The parabolic band behind Hostler's Coulomb Green's function

PROBLEM

A carrier of band mass m moves in unbounded three-dimensional space in the field of a point charge at the origin. In units with ħ = m = 1 its Hamiltonian is

H = T₀ − Z/r,  T₀ = p²/2 = −∇²/2,

where Z ≥ 0 contains the charge and the permittivity of the medium. The energy E = −κ²/2, with κ > 0, is measured from the band edge and is not an eigenvalue of H. The Green's function G is the kernel of (H − E)⁻¹ between two points at distances r₁ > 0 and r₂ > 0 from the origin and at distance s = r₁₂ from each other. Put

ν = Z/κ,  σ = r₁ + r₂,  x = κ(σ + s),  y = κ(σ − s).

Hostler's closed form is

G = [Γ(1 − ν)/(2πs)] (∂/∂y − ∂/∂x) W(x) M(y).  (1)

Here W and M are the Whittaker functions with indices (ν, 1/2). Both solve

f″(z) = (1/4 − ν/z) f(z).  (2)

W decays as z^ν exp(−z/2) at large z, M is regular with M ≈ z at small z, and their Wronskian is WM′ − W′M = 1/Γ(1 − ν).

(a) Verify (1), and identify the steps that use the parabolic kinetic energy T₀.

(b) Take the free limit ν = 0.

(c) Drop the parabolic assumption: let the kinetic energy be the non-negative root T of T(1 + bT) = T₀, with a constant b > 0. Find the correction to G of first order in b. What becomes of the poles and of the dependence on two variables?

(d) Evaluate the correction at ν = 0 and determine what the first order leaves out.

(e) Give its size at ν = 0 for a model semiconductor with an assumed band mass of 0.2 electron masses and an assumed nonparabolicity b = 0.5 eV⁻¹, at an energy 100 meV below the band edge.

SOLUTION

(a) The closed form and the place of the assumption

Step 1: split the equation. Hold point 2 fixed. For s > 0 the Green's function must satisfy

(∇² + 2Z/r₁ − κ²) G = 0.

On a function of r₁ and s the Laplacian is

∇² = ∂²/∂r₁² + (2/r₁) ∂/∂r₁ + ∂²/∂s² + (2/s) ∂/∂s + 2 cos θ ∂²/∂r₁∂s,

where θ is the angle between the gradients of r₁ and s. The law of cosines, with r₂ = σ − r₁, gives

2 cos θ = (r₁² + s² − r₂²)/(r₁s) = 2σ/s − (σ² − s²)/(r₁s).

Try a function g(σ, s), and let the subscripts σ and s denote partial derivatives. Then

(∇² + 2Z/r₁ − κ²) g = Ag + (1/r₁) Bg,  (3)

Ag = g_σσ + g_ss + (2/s) g_s + (2σ/s) g_σs − κ²g,

Bg = 2g_σ − [(σ² − s²)/s] g_σs + 2Zg.

Neither A nor B contains r₁ separately. A function of σ and s therefore solves the equation if Ag = 0 and Bg = 0.

Step 2: solve both conditions. Write g = DΦ with D = (1/s) ∂/∂s. Using Φ_s = sg and Φ_ss = g + sg_s, one finds Ag = DQ and Bg = −DP, where

Q = Φ_σσ + Φ_ss + (2σ/s) Φ_σs − κ²Φ,

P = [(σ² − s²)/s] Φ_σs − 2ZΦ.

Choose Φ = W(x)M(y). Since ∂/∂σ = κ(∂/∂x + ∂/∂y) and ∂/∂s = κ(∂/∂x − ∂/∂y), equation (2) gives

Φ_σs = κ²ν (1/y − 1/x) Φ = 2ZsΦ/(σ² − s²),

Φ_σσ + Φ_ss = [κ² − 4Zσ/(σ² − s²)] Φ.

The first relation is P = 0, and the two together give Q = 0. Expression (1) equals −Γ(1 − ν) DΦ/(2πκ), so it solves the equation for s > 0.

Step 3: fix the source and the boundary behaviour. As s → 0 the arguments x and y coincide, and the Wronskian turns (1) into G ≈ 1/(2πs). Because

−(1/2) ∇² [1/(2πs)] = δ³,  (4)

with δ³ the delta function of the separation vector, the source has unit strength. At r₁ → 0 both σ and s tend to r₂, so x tends to 2κr₂ and y to 0, where M is regular, and G stays bounded. At r₁ → ∞ the argument y stays between 0 and 2κr₂ while x grows, so G decays exponentially. The difference of two such solutions would be an eigenfunction of H at energy E, and there is none. This proves (1).

Since s = (x − y)/(2κ), G depends on the two variables x and y alone. For Z > 0 the factor Γ(1 − ν) has poles at ν = n = 1, 2, …, that is, at Eₙ = −Z²/(2n²).

The parabolic assumption entered twice. In (3) the kinetic energy is a Laplacian, in which the third variable r₁ appears through a single factor 1/r₁. This is the form of the Coulomb term, so the two combine in B. In (4) the same Laplacian fixes the amplitude 1/(2πs).

(b) The free limit

At ν = 0 the solutions of (2) are W = exp(−x/2) and M = 2 sinh(y/2), and Γ(1) = 1. Hence

(∂/∂y − ∂/∂x) WM = exp(−x/2) [cosh(y/2) + sinh(y/2)] = exp[−(x − y)/2].

With x − y = 2κs this is the Yukawa propagator

G₀ = exp(−κs)/(2πs).  (5)

It is the Fourier transform of 1/(T₀ − E) = 2/(p² + κ²). In three dimensions, then, 1/(p² + k²) corresponds to exp(−ks)/(4πs) for any k > 0.

(c) The first correction

Expanding the root gives T = T₀ − bT₀² + O(b²). The perturbation is −bT₀², and the resolvent identity gives the first-order change

ΔG = b (GT₀)(T₀G).

Introduce the local kinetic energy U = E + Z/r. Then T₀ = (H − E) + U, so that T₀G = 1 + UG and GT₀ = 1 + GU. Multiplying out,

ΔG = b (1 + GU + UG + GU²G).  (6)

Now U² = E² + 2EZ/r + Z²/r². Differentiating the resolvent gives G² = ∂G/∂E at fixed Z, and G r⁻¹ G = ∂G/∂Z at fixed E. The kernel of (6) is therefore

ΔG = b [δ³ + (2E + Z/r₁ + Z/r₂) G + E² ∂G/∂E + 2EZ ∂G/∂Z + Z² G r⁻² G].  (7)

The last term is an operator product: two factors (1) integrated over their common point with the weight 1/r².

Poles. Let Z > 0. Near Eₙ one has G ≈ Πₙ/(Eₙ − E), where Πₙ projects on the shell n. The term GU²G in (6) then has the double pole b ΠₙU²Πₙ/(Eₙ − E)². A level shifted by ΔE contributes −ΔE/(Eₙ − E)² times its projector at first order. U² is spherically symmetric and hence diagonal in the angular momentum states of the shell, so ΔE = −b⟨U²⟩. The hydrogenic averages ⟨1/r⟩ = Z/n² and ⟨1/r²⟩ = Z²/[n³(l + 1/2)] give

ΔE = −(bZ⁴/n⁴) [n/(l + 1/2) − 3/4].  (8)

The shift depends on l, so the pole at ν = n splits into n poles. For n = 2 the shifts are −13bZ⁴/64 for 2s and −7bZ⁴/192 for 2p, which puts 2s lower by bZ⁴/6.

Variables. The coefficient of the double pole at n = 2 can be written as

(7bZ⁴/192) Π₂ + (bZ⁴/6) Π(2s).

The kernel of Π₂ follows from the residue of (1) and is a function of σ and s:

Π₂ = (Z³/32π) [4 − 2Zσ + Z²(σ² − s²)/2] exp(−Zσ/2).

The kernel of the 2s projector is the product of two 2s wave functions:

Π(2s) = (Z³/32π) [4 − 2Zσ + Z²r₁r₂] exp(−Zσ/2).

The product r₁r₂ can vary at fixed σ and s. For Z > 0 the corrected Green's function thus depends on three variables already at first order in b.

(d) The correction to the Yukawa propagator

At Z = 0 equation (7) reduces to

ΔG = b [δ³ + 2EG₀ + E² ∂G₀/∂E].

From ∂/∂E = −(1/κ) ∂/∂κ and (5) one has ∂G₀/∂E = (s/κ) G₀. Define the pure numbers

η = b|E| = bκ²/2,  ρ = κs.

For s > 0 the delta function drops out, 2bE = −2η, and bE²s/κ = ηρ/2. The first correction is

ΔG/G₀ = η (ρ/2 − 2).  (9)

It is negative for ρ < 4 and positive for ρ > 4. The position of the zero does not depend on b.

To find what (9) leaves out, compute the free propagator F of the full band, the Fourier transform of 1/(T − E), under the premise η < 1/2. Put

w = √(1 + 2bp²),  c = 1 − 2η,  λ = κ√(1 − η),  q = 1/√(2b) = κ/(2√η).

Then T = (w − 1)/(2b) and w² − c² = 2b(p² + λ²), so that

1/(T − E) = 2b/(w − c) = 2c/(p² + λ²) + 2b/(w + c).  (10)

For positive w and c, partial fractions give

1/(w + c) = (2/π) ∫₀^∞ t² dt/[(t² + c²)(t² + w²)].

Since t² + w² = 2b[p² + q²(1 + t²)], both terms of (10) are made of the Yukawa transforms found in (b). Transforming them and dividing by G₀,

F/G₀ = (1 − 2η) exp[ρ(1 − √(1 − η))] + R,  (11)

R = (1/π) ∫₀^∞ [t²/(t² + c²)] exp[ρ − qs√(1 + t²)] dt,  (12)

with qs = ρ/(2√η).

The first term of (11) belongs to a Yukawa propagator with amplitude factor c and decay constant λ. Its expansion in η is

1 + η (ρ/2 − 2) + η² ρ(ρ − 7)/8 + O(η³).  (13)

The linear term reproduces (9) by an independent route and explains its two parts. The part −2η is the change of the amplitude that (4) had fixed. The part ηρ/2 comes from the decrease of the decay constant from κ to λ, and it accumulates with distance.

The remainder R is positive. Replacing t²/(t² + c²) by 1 in (12) bounds it by a modified Bessel function:

R < exp(ρ) K₁(qs)/π.

K₁ falls exponentially at large argument. At fixed ρ > 0, R therefore vanishes faster than any power of η as η → 0 and adds nothing to the series (13).

The part RG₀ of the propagator is the transform of the last term of (10). Its volume integral is that term at p = 0, namely 2b/(1 + c) = b/(1 − η), which tends to b. It is the contact term bδ³ of (7), spread over distances of order 1/q.

Equation (9) is thus the leading correction under the premises η ≪ 1 and ηρ ≪ 1, which allow the expansion (13), away from its zero at ρ = 4 and at distances where R is small compared with η|ρ/2 − 2|.

(e) Size in the model semiconductor

In ordinary units κ = √(2m|E|)/ħ and G₀ = m exp(−κs)/(2πħ²s), while η = b|E| and ρ = κs keep their form. The assumed parameters give

η = 0.0500,  1/κ = 1.38 nm,  1/λ = 1.42 nm,  1/q = 0.617 nm.

By (9), the lower amplitude reduces the propagator by 10 %, and the slower decay raises it by 1.81 % per nanometre. The two cancel at s = 4/κ = 5.52 nm.

The table lists the first-order term (9), the second-order term of (13), the remainder (12) and the full change F/G₀ − 1 from (11). All four are in percent of G₀.

s (nm) | ρ | first order | second order | R | full change
1 | 0.725 | -8.19 | -0.14 | 5.8 | -2.49
2 | 1.45 | -6.38 | -0.25 | 1.0 | -5.63
5 | 3.62 | -0.94 | -0.38 | 0.020 | -1.33
10 | 7.25 | 8.11 | 0.06 | 8.9 × 10⁻⁵ | 8.12
20 | 14.5 | 26.23 | 3.39 | 4.2 × 10⁻⁹ | 29.89

At 1 nm the remainder R exceeds half the magnitude of the first-order term, so the spread-out contact term must be kept there. In the last three rows R is below a thousandth of G₀.

At 10 nm, ρ lies near the zero of the second-order term at ρ = 7, and (9) agrees with the full change to better than a hundredth of that change. At 20 nm the full change exceeds the first-order value, and the second-order term supplies more than four fifths of the difference.

The plot below shows the full change F/G₀ − 1 from (11) against the distance s on a logarithmic axis, together with the first-order term (9) and the sum of the first- and second-order terms of (13), at ν = 0 and η = 0.0500. Below about 2 nm the remainder R, the spread-out contact term, lifts the full change well above both approximations. At larger distances the curves run close together and change sign near ρ = 4, until the first order falls behind and the second-order term makes up most of the gap.

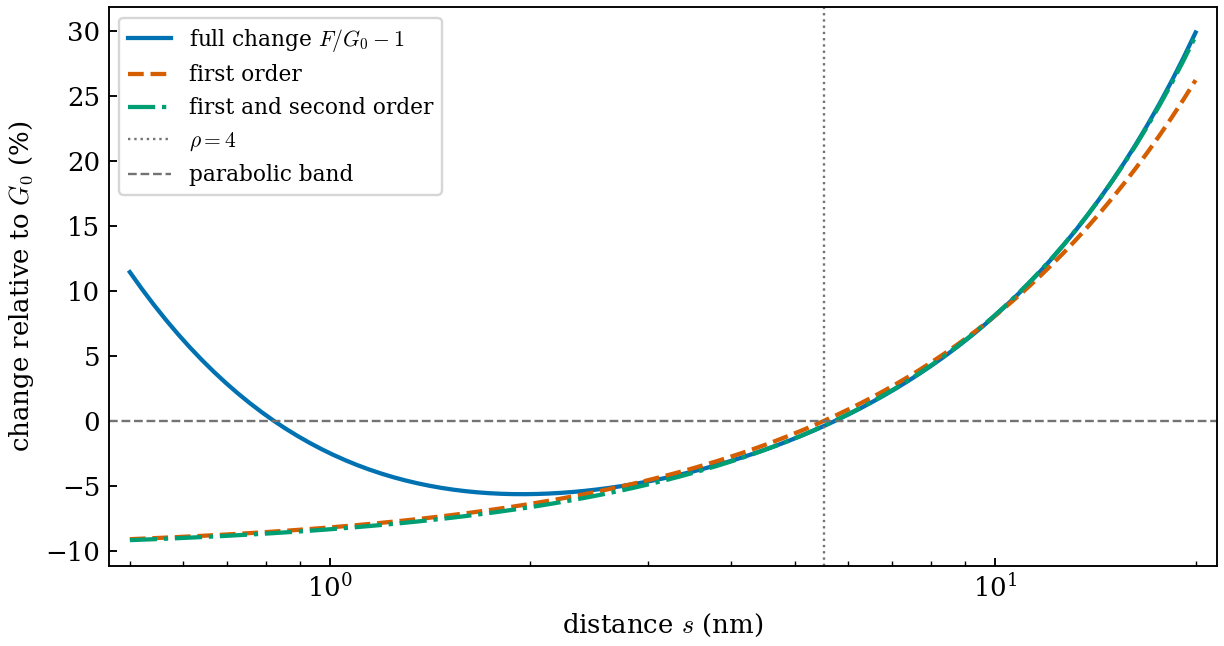

In this model, dropping the parabolic assumption changes the Yukawa propagator at first order by −6.38 % at 2 nm, by +8.11 % at 10 nm and by +26.2 % at 20 nm.